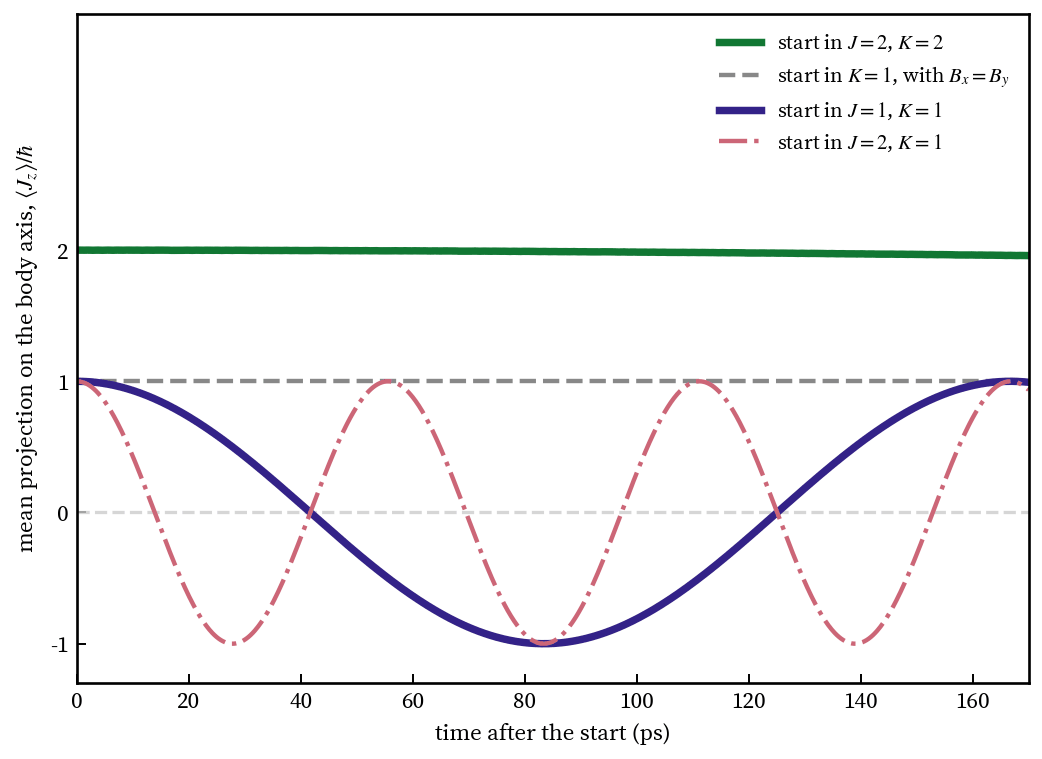

**Figure 1.** Mean body-axis projection $\langle J_z\rangle$ for a free rigid rotor prepared with definite $J$ and $K$, where $K\hbar$ is the initial projection. Exact evolution for model constants $B_x=0.6$, $B_y=0.4$ and $B_z=5.2\ \mathrm{cm^{-1}}$; grey dashed: symmetric limit, $B_x=B_y$.

We follow a molecule released in $J=1$, $K=1$ (dark blue). No torque acts, and its angular momentum in space is conserved, yet the projection on its own axis reverses. The term proportional to $B_x-B_y$ couples $K=1$ directly to $K=-1$. At the first zero crossing the two are equally probable; at the minimum the transfer is complete. The time $T$ of the first return to the top gives the splitting of the stationary states, $1/(cT)\approx0.20\ \mathrm{cm^{-1}}$, equal to $B_x-B_y$. Released in $J=2$, $K=1$ (salmon), the molecule reverses faster: the number of salmon cycles within one blue cycle is the ratio of the two $J(J+1)$ values.

From $K=2$ (green), reversal requires two coupling steps through $K=0$, which lies $18.8\ \mathrm{cm^{-1}}$ away. The sag at the right edge, about 0.04, still fixes the time scale. With $\langle J_z\rangle/\hbar\approx2\cos\phi$, it corresponds to $\phi\approx0.2$ rad after 170 ps, placing full reversal ($\phi=\pi$) near 2.7 ns.